# Why the form factor repeats only after three reciprocal vectors

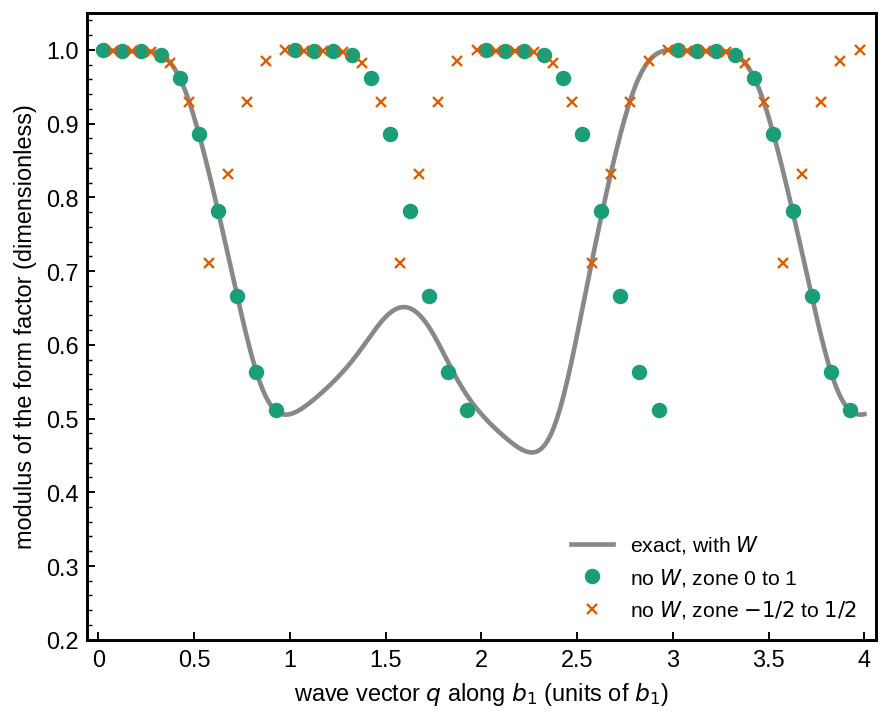

The grey curve belongs to the lower band of the Haldane model, a honeycomb lattice with two sites, A and B, per cell. It shows how strongly a density wave $e^{-i\mathbf q\cdot\mathbf r}$ connects a fixed Bloch state, at reduced momentum $(0,\tfrac14)$, to the state displaced by $\mathbf q=q\,\mathbf b_1$.

**Step 1: stop at whole numbers.** When $q=n$ is an integer, the displaced state is the original state again. The form factor $F$ is then a Fourier component of that state's own charge within a cell. Let A and B carry weights $w_A+w_B=1$, and let B lie a fraction $f$ of a cell from A along the first lattice vector. Then

$$F(n)=w_A+w_B\,e^{-2\pi i n f},\qquad |F(n)|^2=1-4w_Aw_B\sin^2(\pi n f).$$

**Step 2: put in the honeycomb.** Here $f=1/3$, so $\sin^2(\pi nf)=3/4$ for both $n=1$ and $n=2$. The grey curve must have the same height at these two places, although it is near a valley floor at one and on a slope at the other. Read that height, $h$, and you have the charge split:

$$w_Aw_B=\frac{1-h^2}{3}.$$

Equal sharing would give $h=1/2$. The small distance of the curve above that line shows how nearly equal the two weights are.

**Step 3: fill in the rest.** Between integers the band state itself changes, which shapes the bump and the valleys. Each advance by $\mathbf b_1$ also multiplies the B amplitude by $e^{-2\pi i/3}$. This is the job of the matrix $W$. Three such factors make 1, so the entire curve, not just its integer points, has period 3.

**Step 4: remove $W$.** The markers reuse the state stored in one zone and forget the B phase. Exactly at an integer this amounts to placing all charge at one point, so either recipe gives 1 there, and both marker patterns repeat after every single $\mathbf b_1$.

The zone choice decides where the error enters. Teal dots are guaranteed correct from 0 up to, but not including, 1. They follow the grey curve down to about 0.51, then jump to 1 as the stored starting state comes round again. Orange crosses already fail beyond $1/2$, where they use the state at $q-1$, and so climb smoothly back to 1. Slide the crosses between $1/2$ and 1 to the right by two units: they land on the grey curve, because $q-1$ and $q+2$ differ by one full period.

**Use it on a new crystal.** Suppose B sits a quarter of a cell along, $f=1/4$, with equal weights. The law becomes $|F(n)|=|\cos(\pi n/4)|$: 1, 0.71, 0, 0.71, 1 for $n=0$ to 4. The period is now four, and at $n=2$ the charges on A and B cancel completely. A calculation without $W$ would still give 1 at every one of these points.